Dear colleague,

Just above the threshold of the upper subband, the two momentum relaxation times in your strained Si channel must be found together, because elastic scattering carries directed motion from one subband to the other. The problems below derive both times and evaluate them for a model channel.

**Premises and conventions.** The subbands $i=1,2$ have edges $E_1<E_2$ and the same isotropic in-plane mass $m$. At total energy $E>E_2$,

$$k_i=\frac{\sqrt{2m(E-E_i)}}{\hbar},\qquad v_i=\frac{\hbar k_i}{m}.$$

Scattering is elastic, conserves spin and valley, and depends on direction through the angle $\theta$ between initial and final wavevectors, evenly in $\theta$. The rate from a state in subband $i$ into subband $j$ with turning angle in $d\theta$ is $W_{ij}(\theta)\,d\theta$. I write

$$P_{ij}=\int_0^{2\pi}W_{ij}\,d\theta,\qquad B_{ij}=\int_0^{2\pi}W_{ij}\cos\theta\,d\theta,\qquad A_i=P_{i1}+P_{i2}.$$

Thus $A_i$ is the total out-rate, including scattering within subband $i$. Coherences between the subbands are left out. A uniform force of component $F$ along $x$ acts on each electron, and the response is taken to first order in $F$.

## Problem 1. The kinetic equation at one energy

*Derive the equation obeyed by the linear response of the two occupations.*

**Solution.** Write $f_i=f_0(E)+g_i$, where $f_0$ is the Fermi function and $g_i$ is of first order in $F$. The steady-state Boltzmann equation has the drift term

$$\frac{F}{\hbar}\frac{\partial f_0}{\partial k_x}=F v_i\cos\varphi\,f_0'(E),$$

where $\varphi$ is the angle of $\mathbf k$ from the $x$ axis.

For a pair of states with equal forward and backward transition rates $S$, the net gain of the first state is

$$S\,[f'(1-f)-f(1-f')]=S\,(f'-f),$$

where $f'$ here denotes the occupation of the second state. The Pauli factors cancel. Since $f_0$ depends on energy alone and the energy is conserved, it cancels too. Hence

$$F v_i\cos\varphi\,f_0'=\sum_j\int_0^{2\pi}d\theta\,W_{ij}(\theta)\,\bigl[g_j(\varphi+\theta)-g_i(\varphi)\bigr].$$

## Problem 2. Two relaxation times, two equations

*Show that a cosine response solves this equation, and find the conditions on its amplitudes.*

**Solution.** Define $\tau_i(E)$ by

$$g_i(\varphi)=-F v_i\tau_i f_0'(E)\cos\varphi .$$

Insert this and divide by $F f_0'$:

$$v_i\cos\varphi=\sum_j\int_0^{2\pi}d\theta\,W_{ij}(\theta)\bigl[v_i\tau_i\cos\varphi-v_j\tau_j\cos(\varphi+\theta)\bigr].$$

Expand $\cos(\varphi+\theta)=\cos\varphi\cos\theta-\sin\varphi\sin\theta$. The sine term integrates to zero because $W_{ij}$ is even. A common factor $\cos\varphi$ remains, so the ansatz is consistent at every angle. With $v_j/v_i=k_j/k_i$ from the equal masses,

$$(A_1-B_{11})\,\tau_1-B_{12}\frac{k_2}{k_1}\,\tau_2=1,$$

$$-B_{21}\frac{k_1}{k_2}\,\tau_1+(A_2-B_{22})\,\tau_2=1 .$$

The off-diagonal terms describe directed motion that arrives from the other subband. Their velocity ratios are reciprocal to each other.

## Problem 3. Solving the pair

*Find $\tau_1$ and $\tau_2$, and show that the determinant is positive.*

**Solution.** The velocity ratios cancel in the determinant:

$$\mathcal D=(A_1-B_{11})(A_2-B_{22})-B_{12}B_{21}.$$

Cramer's rule gives

$$\boxed{\tau_1=\frac{(A_2-B_{22})+B_{12}\,k_2/k_1}{\mathcal D},\qquad
\tau_2=\frac{(A_1-B_{11})+B_{21}\,k_1/k_2}{\mathcal D}}$$

The second expression is the first with the labels 1 and 2 exchanged.

For the sign of $\mathcal D$, use the symmetry of the rates. Equal masses give equal densities of final states, so equal forward and backward transition rates imply $W_{12}=W_{21}$. Let every $W_{ij}$ be positive at all angles. Since $|\cos\theta|<1$ except at isolated angles, $P_{ii}>B_{ii}$ and $P_{12}>|B_{12}|$. Therefore

$$A_i-B_{ii}=(P_{ii}-B_{ii})+P_{12}>P_{12},\qquad \mathcal D>P_{12}^2-B_{12}^2>0 .$$

Two special cases check the result:

- If all $W_{ij}$ are independent of angle, every $B_{ij}$ vanishes and $\tau_i=1/A_i$.
- If $k_1=k_2$, $A_1=A_2=A$, $B_{11}=B_{22}=B$ and $B_{12}=B_{21}=C$, then $\tau_1=\tau_2=(A-B+C)/[(A-B)^2-C^2]=1/(A-B-C)$. Both the intrasubband and the intersubband forward bias then lengthen the relaxation time when $B$ and $C$ are positive.

## Problem 4. Rates from a rough gate potential

*Model the random potential of the high-permittivity gate stack by real subband matrix elements $V_{ij}(\mathbf r)$ with zero mean and correlation $\langle V_{ij}(\mathbf r)V_{ij}(0)\rangle=\Delta_{ij}^2e^{-r^2/\Lambda^2}$. Find $P_{ij}$ and $B_{ij}$ in the Born approximation.*

**Solution.** The Fourier transform of the correlation is

$$C_{ij}(q)=\int d^2r\,\Delta_{ij}^2e^{-r^2/\Lambda^2}e^{-i\mathbf q\cdot\mathbf r}=\pi\Lambda^2\Delta_{ij}^2\,e^{-q^2\Lambda^2/4}.$$

For one spin and one valley, the number of states per area below kinetic energy $\epsilon$ is $k^2/(4\pi)=m\epsilon/(2\pi\hbar^2)$, so the density of states is $m/(2\pi\hbar^2)$. Fermi's golden rule then gives

$$W_{ij}(\theta)=\frac{2\pi}{\hbar}\,\frac{m}{2\pi\hbar^2}\,\frac{C_{ij}(q)}{2\pi}=\frac{m}{2\pi\hbar^3}\,C_{ij}(q),$$

$$q^2=k_i^2+k_j^2-2k_ik_j\cos\theta .$$

Set $G_{ij}=\pi m\Lambda^2\Delta_{ij}^2/\hbar^3$ and $z_{ij}=k_ik_j\Lambda^2/2$. The angular integrals are modified Bessel functions:

$$P_{ij}=G_{ij}\,e^{-(k_i^2+k_j^2)\Lambda^2/4}\,I_0(z_{ij}),$$

$$B_{ij}=G_{ij}\,e^{-(k_i^2+k_j^2)\Lambda^2/4}\,I_1(z_{ij}).$$

Both are symmetric in $i$ and $j$. Because $I_1(z)>0$ for $z>0$, each $B_{ij}$ is positive: this disorder favours forward scattering.

## Problem 5. The threshold of the upper subband

*Find the limits of $\tau_1$ and $\tau_2$ as $E$ approaches $E_2$ from above, and compare $\tau_1$ with its limit from below.*

**Solution.** Here $k_2\to0$, while $k_1$ tends to $k_t=\sqrt{2m(E_2-E_1)}/\hbar$. Let $a=k_t^2\Lambda^2/4$. From $I_0(z)\to1$ and $I_1(z)=z/2+O(z^3)$,

$$P_{22}\to G_{22},\qquad B_{22}\to0,\qquad P_{12}\to G_{12}e^{-a},$$

$$B_{12}\frac{k_2}{k_1}\to0,\qquad B_{12}\frac{k_1}{k_2}\to a\,P_{12}.$$

The last limit is finite: $B_{12}$ vanishes in proportion to $k_2$, and the velocity ratio compensates this. The boxed formulas become

$$\tau_1(E_2^+)=\frac{1}{P_{11}-B_{11}+P_{12}},$$

$$\tau_2(E_2^+)=\frac{1}{G_{22}+P_{12}}\left[1+\frac{a\,P_{12}}{P_{11}-B_{11}+P_{12}}\right],$$

with all rates taken at threshold.

Below threshold the upper subband has no states at this energy, so $\tau_1(E_2^-)=1/(P_{11}-B_{11})$. The lower subband's relaxation time therefore drops abruptly when the new channel opens, because the two-dimensional density of final states starts at a finite value.

The upper subband behaves differently. Dropping the off-diagonal $B_{12}$ would replace the square bracket by 1. The correction survives at threshold even though $v_2$ vanishes there, since $\tau_2$ is the response divided by $v_2$.

## Problem 6. Your strained Si channel

*Evaluate both times at threshold and 3 meV above it, and find the upper subband's share of the current at the higher energy.*

**Solution.** I treat the channel as a model with these assumed parameters:

- in-plane mass: 0.2 $m_e$ in both subbands;
- subband separation $E_2-E_1$: 30 meV;
- correlation length $\Lambda$: 3 nm;
- disorder amplitudes $\Delta_{11}$, $\Delta_{22}$ and $\Delta_{12}$: 3, 2.5 and 2 meV.

The times below are those of the model.

**At threshold.** The lower subband's time falls from 2.66 ps to 1.44 ps as the upper subband opens. The upper subband starts with $\tau_2=$ 1.14 ps. Its square bracket equals 1.16, which is the factor lost if the off-diagonal terms are dropped.

**Above threshold.** At 3 meV above $E_2$, the wavenumbers are $k_1=$ 0.416 nm⁻¹ and $k_2=$ 0.125 nm⁻¹. The formulas of Problem 4 give these rates:

| Rate | Value (ps⁻¹) |
|---|---:|
| $A_1$ | 0.838 |
| $A_2$ | 0.956 |
| $B_{11}$ | 0.196 |
| $B_{22}$ | 0.0233 |
| $B_{12}=B_{21}$ | 0.0349 |

The boxed result then gives the coupled times. The last column sets $B_{12}=B_{21}=0$ while keeping the full out-rates, so that $\tau_i^{(0)}=1/(A_i-B_{ii})$.

| Subband | $\tau_i$ (ps) | $\tau_i^{(0)}$ (ps) |
|---|---:|---:|
| 1 | 1.58 | 1.56 |
| 2 | 1.27 | 1.07 |

Both coupled times are longer, because $B_{12}>0$ raises each numerator and lowers $\mathcal D$.

How does the effect of the intersubband cosine terms change with energy above the threshold? The plot shows the coupled times $\tau_i$ and the decoupled times $\tau_i^{(0)}$ against $E-E_2$, with the subband separation held at 30 meV and the mass, correlation length and disorder amplitudes as assumed above. Towards threshold the two curves for the lower subband meet while those for the upper subband stay apart, and at higher energies the decoupled times fall well short in both subbands.

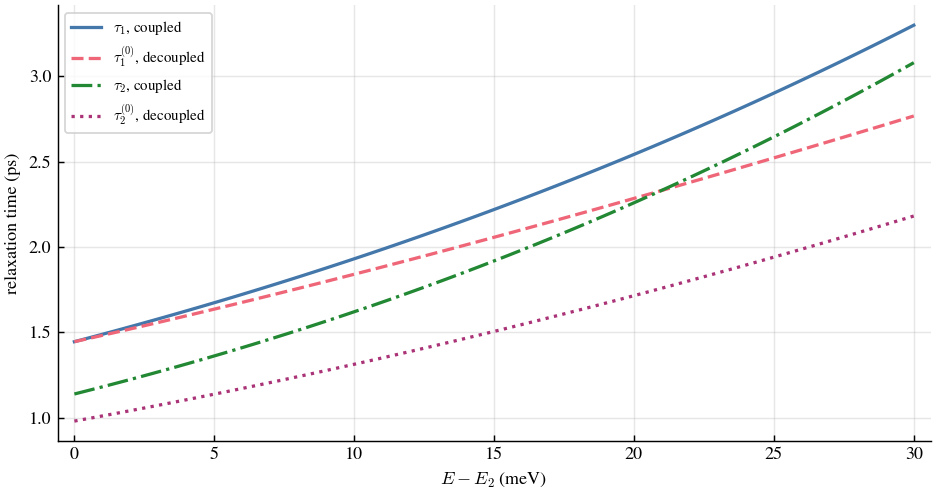

**Current share.** Let both subbands have the same spin and valley degeneracy. The current per unit energy in subband $i$ is proportional to the angular average of $v_i\cos\varphi\,g_i$, hence to $v_i^2\tau_i$. The upper subband's share is

$$\eta_2=\frac{k_2^2\tau_2}{k_1^2\tau_1+k_2^2\tau_2}.$$

For the model channel this is 6.81 percent. With the decoupled times $\tau_i^{(0)}$ it would be 5.89 percent, so dropping the intersubband cosine terms understates the upper subband's part in the current at this energy.